Student: An electron has to cross a pixel of length L, and the gates give me a potential budget V. I want to spend most of it on one steep stretch. Why should a uniform field be faster?

Lecturer: Let's fix the model, then test your idea in steps. The electron moves along x from 0 to L. The electrostatic potential φ rises by V > 0 along this path, so the electron's potential energy falls by qV, where q is the elementary charge. I write E = dφ/dx. This is the magnitude of the electric field; the field vector itself points towards −x.

Student: And what may E look like?

Lecturer: It is constant in time, piecewise continuous, and nowhere below some positive value. The local drift velocity is

v = μE/(1 + μE/vs),

with the mobility μ and the saturation velocity vs positive and the same all along the path. Diffusion and the field of the moving charge itself are left out. Integrals written without limits run from 0 to L, so the budget reads ∫ E dx = V.

PROBLEM 1. WHERE THE FIELD PROFILE ENTERS

Lecturer: Express the transit time t through E(x), and find the part that depends on the shape of the profile.

Solution

Student: I'd average v over the path and divide L by the result.

Lecturer: Try that on two halves with speeds v and 3v. The crossing times are L/(2v) and L/(6v), which add up to (2/3)L/v. Your average speed is 2v and gives L/(2v), which is too short. Times add along the path, so the quantity to integrate is 1/v.

Student: Then I invert the velocity law:

1/v = (1 + μE/vs)/(μE) = 1/(μE) + 1/vs.

Lecturer: Now integrate over the path:

t = ∫ dx/v = (1/μ) ∫ dx/E + L/vs.

The second term contains no E. The shape enters through one integral, which I'll call J:

J = ∫ dx/E, t = J/μ + L/vs.

Student: But surely it matters where the steep part sits. If it comes first, the electron is fast from the start and keeps its speed.

Lecturer: In this model v at x is set by E at x, so no speed is carried over. Replace E(x) by the reversed profile E(L − x). The substitution x' = L − x turns the new J into the old one, so t is unchanged. Placing the steep part first or last gives the same time.

Result: t = J/μ + L/vs with J = ∫ dx/E. Minimising t at fixed V means minimising J at fixed V.

PROBLEM 2. TWO SECTIONS SHARE THE BUDGET

Lecturer: Now your steep stretch. The first section has length aL and receives the potential drop uV. The second has length (1 − a)L and receives (1 − u)V. Both a and u lie between 0 and 1, and the field is uniform within each section. For fixed a, which u gives the shortest time?

Solution

Student: The fields are

E₁ = uV/(aL), E₂ = (1 − u)V/((1 − a)L).

Each section contributes its length divided by its field:

J = aL/E₁ + (1 − a)L/E₂ = (L²/V) [a²/u + (1 − a)²/(1 − u)].

I still expect the gain in the steep section to win.

Lecturer: Subtract 1 from the bracket and use the common denominator u(1 − u). The numerator is

a²(1 − u) + (1 − a)²u − u(1 − u)
= a² − a²u + u − 2ua + a²u − u + u²
= a² − 2ua + u²
= (a − u)².

Therefore

J = (L²/V) [1 + (a − u)²/(u(1 − u))].

Student: So the extra term is never negative, and it vanishes at u = a.

Lecturer: And u = a means E₁ = E₂ = V/L. Each section gets a share of the budget equal to its share of the length.

Student: I'd like to see where my gain goes.

Lecturer: Take a = 1/2 and u = 3/4, and measure J in units of L²/V. With a uniform field each half contributes 1/2. With your split the steep half contributes (1/4)/(3/4) = 1/3, and the shallow half contributes (1/4)/(1/4) = 1. You save 1/6 in the first half and lose 1/2 in the second. The total rises from 1 to 4/3.

Result: for two sections J ≥ L²/V, with equality when both fields equal V/L.

PROBLEM 3. EVERY ADMISSIBLE PROFILE

Student: Two sections prove little. I could use ten gates, or a smooth curve with a hump.

Lecturer: Then prove the bound for every profile that meets our premises:

t ≥ L²/(μV) + L/vs.

Show also that equality requires a uniform field.

Solution

Lecturer: Let E₀ = V/L be the mean field. Consider the integral

D = ∫ (E − E₀)²/E dx.

Its integrand is nowhere negative, because E > 0. Expand the square.

Student: That gives

D = ∫ E dx − 2E₀ ∫ dx + E₀² ∫ dx/E.

The first integral is V. Since E₀L = V, the first two terms add up to −V. The third is E₀²J. So

D = E₀²J − V.

Lecturer: Solve for J and use V/E₀² = L²/V:

J = L²/V + D/E₀².

Put this into the result of Problem 1:

t = L²/(μV) + L/vs + D/(μE₀²).

Since D ≥ 0, the bound follows.

Student: A lower bound need not be reached. How do I know that this one is the minimum?

Lecturer: The uniform profile E = E₀ satisfies the budget, because E₀L = V. It has D = 0, so it reaches the bound.

Student: Perhaps some other profile reaches it too.

Lecturer: Equality demands D = 0. On each continuous piece the integrand is continuous and non-negative. If it were positive at one point, it would be positive on a whole interval around or beside that point, and D would be positive. So E = E₀ on every piece. The value assigned to E at an isolated joint between pieces changes no integral and has no effect on t.

Student: What if I let the field reverse over a short stretch and use the budget gained there to steepen the rest?

Lecturer: On a stretch with E < 0 the drift points backwards, so the electron can't cross it by drift. Such a profile has no finite drift transit time to compare.

Student: Then saturation has no say in which profile is best?

Lecturer: Look at the excess D/(μE₀²): it does not contain vs. Saturation adds L/vs to the time of every admissible profile, and the ranking of the profiles stays the same.

Result: t_min = L²/(μV) + L/vs, reached by the uniform field E₀ = V/L and by no other profile, apart from values at isolated points.

PROBLEM 4. THE PRICE OF A SLOPING FIELD

Student: My gates won't give a perfectly flat field. If the field is off by some fraction, do I lose the same fraction in time?

Lecturer: Work it out for a linear slope:

E(x) = E₀ [1 + s(2x/L − 1)], −1 < s < 1.

The field runs from E₀(1 − s) to E₀(1 + s). Find t, and its behaviour for small s and for s → 1.

Solution

Student: First the budget. The mean of 2x/L − 1 over the path is zero, so ∫ E dx = E₀L = V for every s.

Lecturer: Good. For s ≠ 0 substitute y = 1 + s(2x/L − 1), so dx = (L/2) dy/s. Then

J = (L/E₀) (1/2) (1/s) ∫ dy/y, with y from 1 − s to 1 + s.

With L/E₀ = L²/V this becomes

J = (L²/V) G(s), G(s) = (1/2) (1/s) ln[(1 + s)/(1 − s)],

and the transit time is

t = G(s) L²/(μV) + L/vs.

Student: For small s I expand the logarithm:

ln[(1 + s)/(1 − s)] = 2(s + s³/3 + s⁵/5 + …),

so G(s) = 1 + s²/3 + s⁴/5 + …

Lecturer: There is your answer. The loss begins with the square of the slope parameter, not with its first power. The linear terms cancel because the budget fixes the mean field. The series contains even powers, so s and −s give the same time, in agreement with the reversal argument of Problem 1.

Student: Give me a slope I can picture.

Lecturer: Take s = 1/2. The field then triples from one end to the other, and G = ln 3 = 1.10. The mobility term grows by 9.86 percent.

Student: And if I push s towards 1?

Lecturer: The field at x = 0 tends to zero and the logarithm grows without limit. In this drift model the transit time diverges, although the budget V is still fully spent.

Result: a linear slope multiplies the mobility term by G(s) ≥ 1 and leaves L/vs unchanged.

PROBLEM 5. READING THE BOUND BACKWARDS

Student: A designer asks the reverse question. The time is prescribed, and I have to find the voltage.

Lecturer: Then find the smallest V that permits a prescribed transit time t. Also find what happens to t_min when V is doubled at fixed L, and when L is halved at fixed V.

Solution

Student: I start from t − L/vs ≥ L²/(μV). The right side is positive, so I need t > L/vs. Under that condition

V ≥ L²/[μ(t − L/vs)].

Lecturer: And for t ≤ L/vs?

Student: Then no finite V satisfies the inequality. For t > L/vs the uniform field gives equality, so the right side is the smallest budget. Doubling V should then halve the time.

Lecturer: Check both terms. With the doubled budget the minimum time is

L²/(2μV) + L/vs = t_min(V)/2 + L/(2vs).

You remain above half the old time by L/(2vs), because the voltage acts on the mobility term alone.

Student: And half the length?

Lecturer: At fixed V the mobility term falls to a quarter and the saturation term to a half:

t_min(L/2) = L²/(4μV) + L/(2vs) = t_min(L)/2 − L²/(4μV).

That lies below half the old time. Halving the path therefore shortens the minimum time more than doubling the budget does.

Result: V_min = L²/[μ(t − L/vs)] for t > L/vs.

PROBLEM 6. A BURST IMAGER PIXEL WITH 2 V ACROSS 30 µm

Lecturer: Now the high-speed pixel. An electron crosses the full length L = 30 µm with a budget V = 2 V. For the model take an assumed mobility μ = 1400 cm²/(V s) and an assumed saturation velocity vs = 10⁷ cm/s.

(a) Find the minimum transit time.
(b) Find the time for a linear slope with the assumed value s = 0.8.
(c) Find the time for your steep stretch, with assumed shares a = 0.1 of the length and u = 0.5 of the budget.
(d) Find the smallest budget for a transit time of 2 ns.

Solution

Student: For (a) I could divide the length by the saturation velocity. That gives 0.300 ns.

Lecturer: That is the second term alone, and Problem 5 showed that no finite budget reaches it. Add the mobility term:

L²/(μV) = 3.21 ns
L/vs = 0.300 ns
t_min = 3.51 ns

The minimum is more than ten times your estimate.

Student: Let me check it through the velocity. The uniform field is E₀ = V/L = 667 V/cm. The velocity law gives v = 8.54 × 10⁵ cm/s, and L/v = 3.51 ns. It agrees.

Lecturer: Now (b).

Student: The field runs from 133 V/cm to 1200 V/cm. The factor is G = 1.37, so

t = G L²/(μV) + L/vs = 4.71 ns.

That is 1.20 ns above the minimum.

Lecturer: And (c), your original plan?

Student: The steep section has E₁ = 3330 V/cm, and the remainder has E₂ = 370 V/cm. The section times from the full velocity law are

steep section: 0.0943 ns
remainder: 5.48 ns
total: 5.57 ns

Lecturer: Compare them with the uniform field over the same two sections, which takes 0.351 ns and 3.16 ns. You gain 0.257 ns in the steep section and lose 2.31 ns in the remainder.

The first section gets faster as its budget share u grows, whereas the remainder gets slower; the plot shows both times and their total. Held fixed are a = 0.1, L = 30 µm, V = 2 V, μ = 1400 cm²/(V s) and vs = 10⁷ cm/s. The total is smallest at u = a, where the field is uniform, and to the right of it the remainder loses more time than the first section gains.

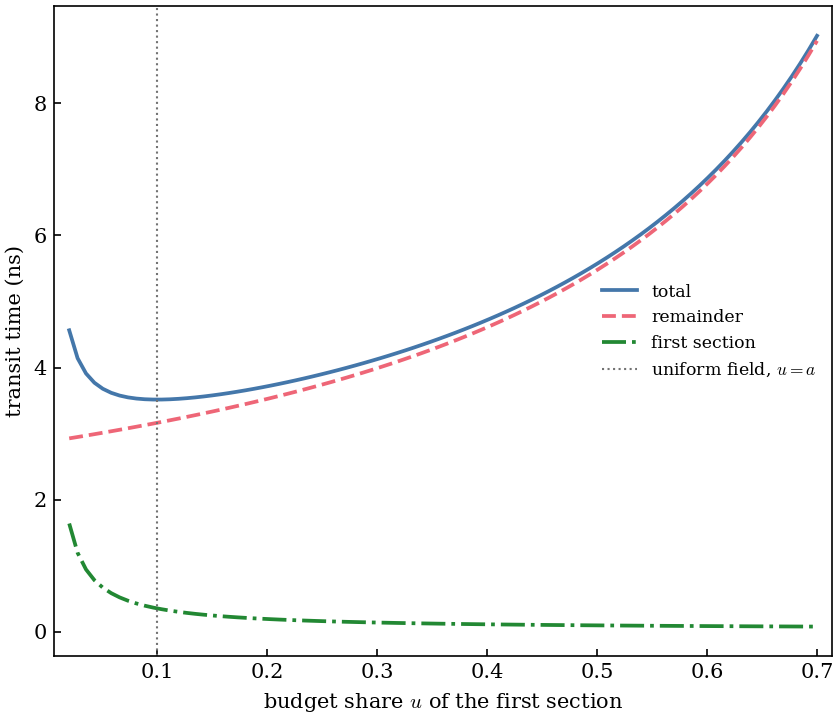

Student: So the steep stretch costs me more than it saves. For (d), the target exceeds L/vs, so a finite budget exists:

V_min = L²/[μ(t − L/vs)] = 3.78 V.

Lecturer: Test this against a doubled budget. At 4.0 V the minimum time is 1.91 ns, which is below the target, so the required budget must be smaller than that. Your value is.

Result: in this model, 2 V across 30 µm permits a drift transit time no shorter than 3.51 ns, and the uniform field of 667 V/cm attains it.